Amplitude saturation at 1:2 internal resonance

An H-shaped silicon resonator is modelled by two vibration modes with displacements x₁ and x₂. Mirror reflection reverses x₁ and leaves x₂ unchanged, so the energy contains even powers of x₁ alone. The modes are tuned to ω₂ = 2ω₁, and a force drives mode 2 at ω₂. The goal is to find how far mode 2 can be driven in steady motion.

THE MODEL

Both coordinates are scaled to one common modal mass. The energy per unit mass is

E = (x₁′² + x₂′²)/2 + ω₁²x₁²/2 + ω₂²x₂²/2 + g x₁²x₂,

where a prime means d/dt. Take g > 0; if g is negative, reversing the sign of x₂ makes it positive. The damping rates are γ₁ = ω₁/Q₁ and γ₂ = ω₂/Q₂, and f > 0 is the drive force amplitude per unit mass.

Pause and predict: which coupling force acts on each mode?

Each force is minus the derivative of the energy with respect to the coordinate. Therefore

x₁″ + γ₁x₁′ + ω₁²x₁ + 2g x₁x₂ = 0
x₂″ + γ₂x₂′ + ω₂²x₂ + g x₁² = f cos(ω₂t).

The factor 2 in the first line comes from differentiating x₁². The claim to be derived has two parts:

• Mode 2 saturates at a_s = γ₁ω₁/g = ω₁²/(g Q₁).
• Above the threshold drive f_c = γ₂ω₂a_s, the amplitude of mode 1 obeys a₁² = 2(f − f_c)/g.

ROUTE A: SLOW COMPLEX AMPLITUDES

Step A1. Write

x₁ = Re[A exp(iω₁t)], x₁′ = Re[iω₁A exp(iω₁t)],
x₂ = Re[B exp(iω₂t)], x₂′ = Re[iω₂B exp(iω₂t)].

These pairs define A(t) and B(t). If x₁″ + ω₁²x₁ = F₁, then A′ = −(i/ω₁) F₁ exp(−iω₁t), and likewise for B. Assume that A and B change little during one period of mode 1, and average the right-hand sides over that period.

Pause and predict: which product of A, B and their conjugates can drive A?

The product x₁x₂ contains the frequencies ω₁ and 3ω₁. Its part at ω₁ comes from ĀB, where Ā is the conjugate of A. The averages needed are

⟨x₁x₂ exp(−iω₁t)⟩ = ĀB/4, ⟨x₁² exp(−iω₂t)⟩ = A²/4.

With ω₂ = 2ω₁ they give

A′ = −γ₁A/2 + i g ĀB/(2ω₁)
B′ = −γ₂B/2 + i g A²/(8ω₁) − i f/(4ω₁).

Step A2. Set both derivatives to zero. One solution has A = 0 and |B| = f/(γ₂ω₂).

Pause and predict: if A is not zero, what does the first equation fix?

Its two terms must have equal moduli: γ₁|A| = g|A||B|/ω₁. The factor |A| cancels, leaving

|B| = γ₁ω₁/g = ω₁²/(g Q₁) = a_s.

The drive f does not appear.

Step A3. Multiplying the first steady equation by A gives A² = i|A|²B/a_s. Insert this in the second equation:

B [2γ₂ω₁ + g|A|²/(2a_s)] = −i f.

The bracket is positive, so B = −i a_s. Taking moduli gives f = f_c + g|A|²/2, hence |A|² = a₁² = 2(f − f_c)/g. This solution with nonzero A requires f > f_c. It also gives A² = |A|², so A = ±a₁.

Step A4. Test which steady motion survives a small disturbance. Near A = 0, set B = −i b with b = f/(γ₂ω₂). The real part of A then grows at the rate (g b/ω₁ − γ₁)/2, and its imaginary part decays. The growth rate is positive when b > a_s, which is the condition f > f_c.

Near the other solution, put A = a₁ + u + iv and B = s − i(a_s + r), with u, v, r and s small. To first order,

u′ = g a₁r/(2ω₁), r′ = −γ₂r/2 − g a₁u/(4ω₁)
v′ = −γ₁v + g a₁s/(2ω₁), s′ = −γ₂s/2 − g a₁v/(4ω₁).

With K = g²a₁²/(8ω₁²), disturbances proportional to exp(λt) satisfy

λ² + γ₂λ/2 + K = 0
or λ² + (γ₁ + γ₂/2)λ + γ₁γ₂/2 + K = 0.

All coefficients are positive, so every λ has a negative real part. The saturated motion is stable. The case A = −a₁ follows because the amplitude equations are unchanged when A changes sign.

ROUTE B: POWER AND VIRIAL BALANCES

This route starts again from the equations of motion and uses no amplitude equations.

Step B1. Assume steady sinusoids. Choose the time origin so that

x₁ = a₁cos(ω₁t), x₂ = a₂cos(2ω₁t + φ).

The drive may then have any phase relative to this origin. Multiply the first equation of motion by x₁′ and average over a period. The inertial and elastic terms vanish, leaving lost power equal to received power:

γ₁ω₁²a₁²/2 = −2g⟨x₁x₂x₁′⟩ = −g a₁²a₂ω₁ sin φ/2.

For a₁ > 0 this gives γ₁ω₁ = −g a₂ sin φ.

Pause and predict: the balance contains an unknown phase. What second average will fix it?

Step B2. Multiply the same equation by x₁ and average. Since ⟨x₁x₁″⟩ = −ω₁²⟨x₁²⟩ and ⟨x₁x₁′⟩ = 0, what remains is

2g⟨x₁²x₂⟩ = g a₁²a₂ cos φ/2 = 0.

Thus cos φ = 0. The power balance requires sin φ < 0, so sin φ = −1 and

a₂ = γ₁ω₁/g = ω₁²/(g Q₁) = a_s.

Step B3. Now find where extra drive power goes. Multiply the second equation of motion by x₂ and average. The inertial and elastic terms cancel, and the coupling term vanishes by Step B2. The drive force therefore has zero average product with x₂, which puts it a quarter period away from x₂ and in line with x₂′. Its mean power is +f ω₂a₂/2, with the plus sign because it must supply the positive losses. The stored energy is periodic, so

f ω₂a_s/2 = γ₂ω₂²a_s²/2 + γ₁ω₁²a₁²/2.

Pause and predict: which term on the right can change when f increases?

The first is fixed by a_s. All additional power goes to mode 1. Dividing by ω₂a_s/2 and using ω₂ = 2ω₁ and γ₁ω₁ = g a_s gives

f = f_c + g a₁²/2,

so a₁² = 2(f − f_c)/g.

Step B4. Mode 1 could also remain at rest. The power balance of mode 2 then gives a₂ = f/(γ₂ω₂), which exceeds a_s when f > f_c. Give mode 1 a small vibration with φ = −π/2. Its received power minus its lost power is

(g a₂ − γ₁ω₁)ω₁a₁²/2 > 0.

The vibration grows, so the motion with mode 1 at rest is unstable above f_c. A stable steady motion of the assumed form must then have a₂ = a_s.

A WORKED MODEL

Take assumed values ω₁/(2π) = 100 kHz, Q₁ = 10000, Q₂ = 5000 and g = 10¹⁵ m⁻¹s⁻². The results belong to this model resonator. They are

a_s = 39.5 nm, f_c = 12.5 m/s².

Pause and predict: for drives below and above f_c, which amplitude follows the drive?

f = 5 m/s²: a₂ = 15.8 nm, a₁ = 0
f = 20 m/s²: a₂ = 39.5 nm, a₁ = 123 nm
f = 50 m/s²: a₂ = 39.5 nm, a₁ = 274 nm

By the power balance, mode 1 dissipates the fraction 1 − f_c/f of the supplied power above threshold. This fraction is 37.7 percent at the middle drive and 75.1 percent at the highest.

The plot below shows the stable steady amplitudes of both modes against the drive f, with ω₁/(2π) = 100 kHz, Q₁ = 10000, Q₂ = 5000 and g = 10¹⁵ m⁻¹s⁻² held fixed. Up to f_c = 12.5 m/s² only mode 2 moves, and a₂ rises in proportion to f. Beyond it a₂ stays at 39.5 nm, while a₁ rises steeply from zero and then ever more slowly, as the square root of f − f_c.

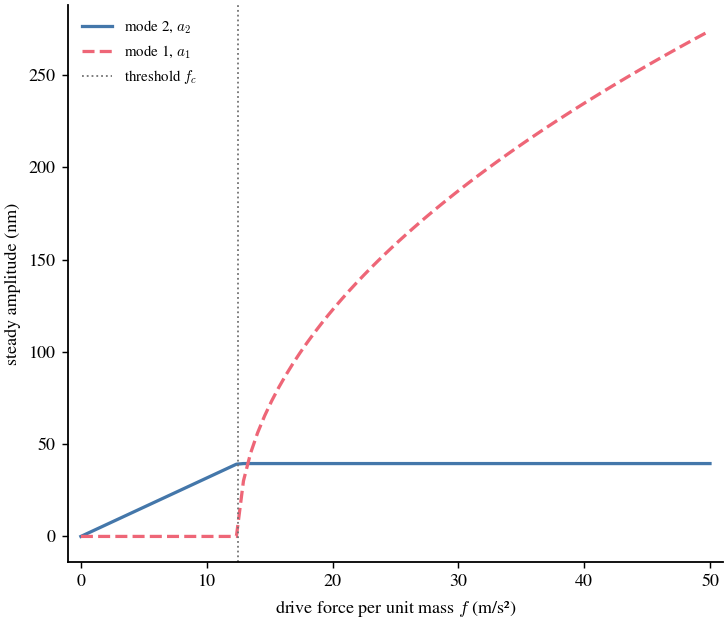

WHAT EACH ROUTE ASSUMES

Both routes assume ω₂ = 2ω₁, a drive at ω₂, linear damping, no direct force on mode 1 and g x₁²x₂ as the sole nonlinear energy term.

Route A further assumes that the complex amplitudes vary slowly enough to average over a period. It does not assume a steady state at the outset, so it also establishes the stability of the saturated motion to small disturbances.

Route B assumes that each steady displacement is a single sinusoid, with no constant offset and no further harmonics. Its instability step assumes that the small vibration changes slowly and leaves a₂ unchanged to first order in a₁. It obtains the amplitudes from averages and shows that the motion with mode 1 at rest is unstable above threshold; it does not test the stability of the saturated motion.

Last prediction: double Q₁ while keeping ω₁, g and Q₂ fixed. What happens to the saturation amplitude and the threshold drive?

Both halve, because a_s = ω₁²/(g Q₁) and f_c = γ₂ω₂a_s.